\section*{Pressure shift of an F band: a wrong attempt and its repair}

An F centre is an electron bound at an anion vacancy. A box model gives its absorption energy as a power of the size of the vacancy, and hydrostatic pressure shifts that energy by changing the size. The first calculation of this shift, in Section 2, is \textbf{wrong}. At each prompt, write down your own answer before reading on.

\subsection*{1. The model and the Mollwo--Ivey law}

Let one electron with the free-electron mass $m$ move at zero potential inside a box with impenetrable walls. The band position $E$ is the energy of the transition from the lowest level, labelled 1s, to the lowest level of odd parity, labelled 2p, with the walls held at their ground-state positions.

In a cube of side $L$ the levels are $h^2(n_1^2+n_2^2+n_3^2)/(8mL^2)$ with positive integers $n_i$. The transition takes $(n_1,n_2,n_3)$ from $(1,1,1)$ to $(2,1,1)$ or a permutation of it, so
\begin{equation}
E_{\mathrm{cube}}=\frac{3h^2}{8mL^2}=(1.13\ \mathrm{eV\,nm^2})\,L^{-2}.
\end{equation}
In a sphere of radius $R$ the radial functions are the spherical Bessel functions $j_l(kr)$, the energies are $\hbar^2k^2/(2m)$, and the wall requires $j_l(kR)=0$. The first zero of $j_0$ is $\pi$. The first positive zero of $j_1$ solves $\tan x=x$ and is $x_1=4.493$. Hence
\begin{equation}
E=(x_1^2-\pi^2)\frac{\hbar^2}{2mR^2}=(0.393\ \mathrm{eV\,nm^2})\,R^{-2}.
\label{eq:sphere}
\end{equation}

\textbf{Predict.} In the CsCl structure with lattice constant $a$, eight cations surround the vacancy at the distance $d=\sqrt3\,a/2$. If the box size is the same multiple of $d$ in each caesium halide of this structure, how does $E$ vary along the series?

Both shapes give the Mollwo--Ivey law
\begin{equation}
E\propto d^{-n}
\end{equation}
with $n=2$. The shape of the box enters the prefactor and leaves the exponent unchanged.

From here on take the sphere, with the assumed radius $R=d$ at zero pressure. For CsCl, $a=4.123$~\AA{} at 300~K (compiled value, listed by Wikipedia), which gives $R=3.57$~\AA{} and a model band position $E=3.08$~eV.

The compiled elastic constants of CsCl are $C_{11}=36.4$~GPa, $C_{12}=8.8$~GPa and $C_{44}=8$~GPa (listed by Liu, 2023, temperature not stated); we take them to apply together with this $a$. We model the host outside the sphere as an isotropic, linearly elastic continuum whose outer radius is large compared with $R$. It has the bulk modulus $B$ of the cubic crystal and, by assumption, the Voigt average $G$ as its shear modulus:
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5}.
\end{equation}
The values are $B=18$~GPa and $G=10.3$~GPa.

The contents of the sphere, that is, the vacancy with its ground-state electron, answer a relative volume change $\delta$ with a pressure $-B_i\delta$. We assume $B_i=5$~GPa, so that the centre is softer than the host. The shifts calculated below belong to this model.

Displacements and stresses are counted from the ground state at zero pressure. Tensile stress is positive, the applied pressure $p$ is positive in compression, and all pressure derivatives are taken at $p=0$.

\subsection*{2. The wrong attempt}

\textbf{One of the following lines is false, and the last inherits its error.} Differentiating Eq.~\eqref{eq:sphere} gives
\begin{equation}
\frac{dE}{dp}=-2E\,\frac{d\ln R}{dp}.
\tag{W1}
\end{equation}
The compressibility of the host is $1/B$ and the cell volume is $a^3$, so
\begin{equation}
\frac{d\ln a}{dp}=-\frac{1}{3B}.
\tag{W2}
\end{equation}
Since the radius was set equal to $\sqrt3\,a/2$, the attempt continues with
\begin{equation}
\frac{d\ln R}{dp}=\frac{d\ln a}{dp},
\tag{W3}
\end{equation}
and arrives at
\begin{equation}
\frac{dE}{dp}=\frac{2E}{3B}=114\ \mathrm{meV/GPa}\qquad\text{(wrong)}.
\tag{W4}
\end{equation}

\textbf{Predict.} The units of (W4) are right, and its sign says that a smaller box absorbs at higher energy. Which condition of mechanical equilibrium has not been checked?

\subsection*{3. The symptom}

The forces on the wall of the vacancy have to balance. The attempt moves the wall as it would move in a uniformly compressed crystal, so the host is in uniform compression and pushes the wall inward with the pressure $p$. The volume of the sphere changes by $\delta=-p/B$, so its contents push back with $B_ip/B$. The net inward force per unit area is
\begin{equation}
p\left(1-\frac{B_i}{B}\right)=0.722\,p.
\label{eq:imbalance}
\end{equation}
It does not vanish, and the wall cannot rest where the attempt has put it.

The same defect can be read from (W4), which contains neither $B_i$ nor $G$. Take an empty cavity, $B_i=0$, and let $G\to0$. A medium without shear rigidity transmits the full pressure to the wall, and nothing opposes it. No equilibrium remains, yet (W4) returns the same finite slope as before.

\textbf{Predict.} Which of (W1), (W2) and (W3) is responsible?

\subsection*{4. The faulty line}

Line (W1) follows from the spectrum of the box, and (W2) defines the response of the perfect host. The faulty line is (W3). The premise $R=d$ fixes the box in each crystal at zero pressure; it does not say how that box deforms under load. The deformation is described by the local compressibility
\begin{equation}
\kappa_{\mathrm{loc}}=-\frac{d\ln V_c}{dp}=-3\,\frac{d\ln R}{dp},\qquad V_c=\frac{4\pi R^3}{3},
\end{equation}
in terms of which (W1) reads
\begin{equation}
\frac{dE}{dp}=\frac{2}{3}E\,\kappa_{\mathrm{loc}}.
\label{eq:local}
\end{equation}
Line (W3) puts the bulk compressibility $1/B$ in the place of $\kappa_{\mathrm{loc}}$. By Eq.~\eqref{eq:imbalance}, this balances the forces if and only if $B_i=B$.

\textbf{Predict.} Is $\kappa_{\mathrm{loc}}$ equal to $1/B_i$, or does the surrounding crystal carry part of the load?

\subsection*{5. The mended derivation}

Let $u(r)$ be the radial displacement of the host, and let a prime denote $d/dr$. The radial strain is $u'$, the two tangential strains are $u/r$, and the dilatation is $\Theta=u'+2u/r$. Hooke's law gives
\begin{equation}
\sigma_{rr}=\left(B-\tfrac{2}{3}G\right)\Theta+2Gu',\qquad
\sigma_{\theta\theta}=\left(B-\tfrac{2}{3}G\right)\Theta+2G\,\frac ur .
\end{equation}
Without body forces, equilibrium requires
\begin{equation}
\sigma_{rr}'+\frac2r\left(\sigma_{rr}-\sigma_{\theta\theta}\right)=\left(B+\tfrac{4}{3}G\right)\Theta'=0.
\end{equation}
The dilatation is therefore a constant, and we put $A=\Theta/3$. One more integration gives
\begin{equation}
u=Ar+\frac{D}{r^2},\qquad \sigma_{rr}=3BA-\frac{4GD}{r^3}.
\label{eq:lame}
\end{equation}

\textbf{Predict.} Which term did the attempt omit, and does that term change the density of the host?

It omitted $D/r^2$. This term has zero dilatation: it shears the host and moves the wall without changing the density anywhere in the host. The compression of the host therefore does not determine the compression of the vacancy.

Two boundary conditions fix $A$ and $D$. Far from the centre $\sigma_{rr}=-p$, so $A=-p/(3B)$. Write the wall strain as $\epsilon=u(R)/R=A+D/R^3$. The contents change their volume by $\delta=3\epsilon$, so the balance of forces at the wall is $\sigma_{rr}(R)=3B_i\epsilon$. With $D/R^3=\epsilon-A$ this becomes
\begin{equation}
-p-4G\left(\epsilon+\frac{p}{3B}\right)=3B_i\,\epsilon .
\end{equation}
Solving for $\epsilon$ gives
\begin{equation}
\epsilon=-\frac{fp}{3B},\qquad
\kappa_{\mathrm{loc}}=\frac fB,\qquad
f=\frac{3B+4G}{3B_i+4G}.
\label{eq:f}
\end{equation}
Equation~\eqref{eq:local} now yields the mended result,
\begin{equation}
\boxed{\frac{dE}{dp}=\frac{2E}{3B}\,\frac{3B+4G}{3B_i+4G}}
\label{eq:mended}
\end{equation}
which holds to first order in $p$ for an isolated spherical box in the isotropic continuum.

For $B_i=B$ the factor $f$ is 1 and (W4) is recovered. For $G\to0$ the local compressibility tends to $1/B_i$, which diverges for an empty cavity, as Section 3 requires. With our parameters $1/\kappa_{\mathrm{loc}}=10.6$~GPa, between $B_i$ and $B$: the shear rigidity of the host carries part of the load.

\subsection*{6. A check by a second route}

Linearise $E$ in the wall displacement and give both electronic states the same elastic moduli. The energy released when the wall relaxes after excitation is then independent of $p$, so the difference between the Gibbs energies of the two relaxed states has the slope $dE/dp$. The pressure derivative of a Gibbs energy is a volume. Hence $dE/dp$ must equal the change $\Delta V$ in the volume of the whole crystal when one centre is excited at $p=0$.

\textbf{Predict.} Will $\Delta V$ agree with (W4) or with Eq.~\eqref{eq:mended}?

Excitation adds the pressure $\Delta P=-dE/dV_c=2E/(3V_c)$ on the wall. Use Eq.~\eqref{eq:lame} for a spherical crystal of outer radius $b$. Its free surface requires $A=4GD/(3Bb^3)$, and the wall requires $\sigma_{rr}(R)=3B_i\epsilon-\Delta P$. For $b\to\infty$ the second condition gives $D=\Delta P\,R^3/(3B_i+4G)$, while $Ab^3$ stays finite. Thus
\begin{equation}
\Delta V=4\pi b^2u(b)=4\pi D\left(1+\frac{4G}{3B}\right)=\frac{2E}{3B}\,f .
\end{equation}
This agrees with Eq.~\eqref{eq:mended}. The model gives $\Delta V=31.0$~\AA$^3$, whereas (W4) would demand 18.3~\AA$^3$.

\subsection*{7. The size of the error}

For the CsCl model $f=1.69$, and the mended slope is 193~meV/GPa against the wrong 114~meV/GPa. At $p=0.1$~GPa the first-order shift is 19.3~meV, of which the attempt finds 11.4~meV. The relative error of the attempt is
\begin{equation}
\frac{(dE/dp)_{\mathrm{wrong}}}{(dE/dp)_{\mathrm{mended}}}-1=\frac1f-1=-\frac{3(B-B_i)}{3B+4G}.
\end{equation}
It is independent of $p$, so lowering the pressure does not reduce it.

\textbf{Predict.} Which $B_i\ge0$ gives the largest underestimate, and can the error change sign?

The error is linear in $B_i$, is most negative for the empty cavity, and passes through zero at $B_i=B$. The table shows these cases, the soft centre used above, and a stiff centre with an assumed modulus of 30~GPa.

\begin{center}
\begin{tabular}{lcccc}
\hline
Centre & $B_i$ (GPa) & $f$ & Mended slope (meV/GPa) & Error of (W4) (\%) \\
\hline
Empty & 0 & 2.31 & 264 & $-56.7$ \\
Soft & 5 & 1.69 & 193 & $-40.9$ \\
Matched & 18 & 1 & 114 & 0 \\
Stiff & 30 & 0.726 & 82.9 & $37.8$ \\
\hline
\end{tabular}
\end{center}

The slip also corrupts an exponent inferred from a pressure shift. Along the compression of one crystal, (W2) and Eq.~\eqref{eq:mended} give $-d\ln E/d\ln a=2f$, which is 3.39 for the soft centre, although the Mollwo--Ivey exponent of the same model is 2.

The plot below shows the mended slope and the wrong slope (W4) against the modulus $B_i$ of the centre, with $E=3.08$~eV, $B=18$~GPa and $G=10.3$~GPa held fixed. The mended slope falls steadily from 264~meV/GPa for the empty cavity, while (W4) stays at 114~meV/GPa. The two cross only at $B_i=B$: the attempt underestimates the shift of every centre softer than the host and overestimates that of every stiffer one.

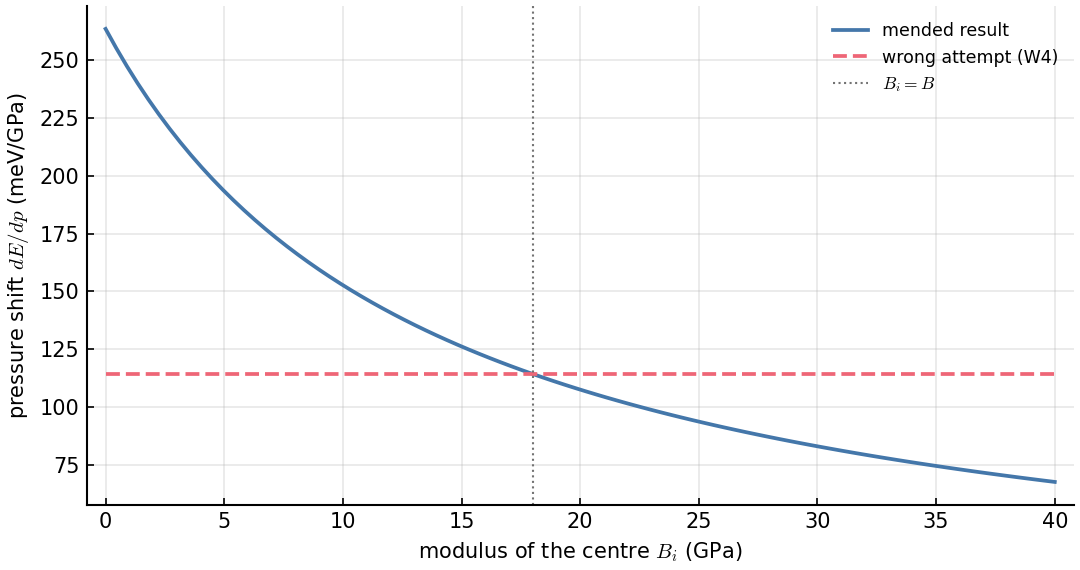

\subsection*{8. The error in a well of finite depth}

Replace the impenetrable wall by a potential step of assumed height $V_0=7$~eV. Let this depth vary as $1/R$, as the Madelung potential of a lattice of point charges does when all distances are scaled together.

\textbf{Predict.} Does the finite depth raise or lower the exponent, and does it remove the error?

Put $E_0=\hbar^2/(2mR^2)$ and $z^2=V_0/E_0$. Write a level, measured from the bottom of the well, as $E_0x^2$, and let $y=\sqrt{z^2-x^2}$. With $\rho=yr/R$, the outer radial functions are $e^{-\rho}/\rho$ for the s state and $e^{-\rho}(1/\rho+1/\rho^2)$ for the p state. Matching their logarithmic derivatives to those of $j_l(xr/R)$ at $r=R$ gives
\begin{equation}
x_s\cot x_s=-y_s,\qquad
\frac{\cot x_p}{x_p}-\frac1{x_p^2}=\frac1{y_p}+\frac1{y_p^2}.
\end{equation}
For $z=4.84$ the lowest roots are $x_s=2.58$ and $x_p=3.65$, so $E=E_0(x_p^2-x_s^2)=2.00$~eV.

By the Hellmann--Feynman theorem, $w=d(x^2)/d(z^2)$ is the probability of finding the electron outside the well. Differentiate the matching conditions, use $x\,dx+y\,dy=z\,dz$, and eliminate the cotangents with the conditions themselves:
\begin{equation}
w_s=\frac{x_s^2}{z^2(1+y_s)},\qquad
w_p=\frac{x_p^2\,(y_p+2)}{z^2(y_p^2+3y_p+3)}.
\end{equation}
Since $E_0\propto R^{-2}$ and $z^2\propto V_0R^2$,
\begin{equation}
d\ln E=-2(1-\eta)\,d\ln R+\eta\,d\ln V_0,\qquad
\eta=\frac{z^2(w_p-w_s)}{x_p^2-x_s^2}.
\label{eq:eta}
\end{equation}
Here $w_p=0.130$ exceeds $w_s=0.0558$, so $\eta$ is positive. With $V_0\propto1/R$ the Mollwo--Ivey exponent is lowered to $n=2-\eta=1.74$.

If the depth follows the wall radius under pressure too, the mended slope is $nEf/(3B)=109$~meV/GPa. The bulk compressibility gives the wrong value $nE/(3B)=64.3$~meV/GPa, too small by the same factor $f$ as before.

If the depth instead follows the host lattice, $V_0\propto1/a$, while the wall follows Eq.~\eqref{eq:f}, then Eq.~\eqref{eq:eta} gives
\begin{equation}
\frac{dE}{dp}=\frac{E}{3B}\left[2(1-\eta)f+\eta\right]=102\ \mathrm{meV/GPa},
\end{equation}
which is 1.59 times the wrong value. Under either premise for the depth, the bulk compressibility underestimates the pressure shift of the soft centre.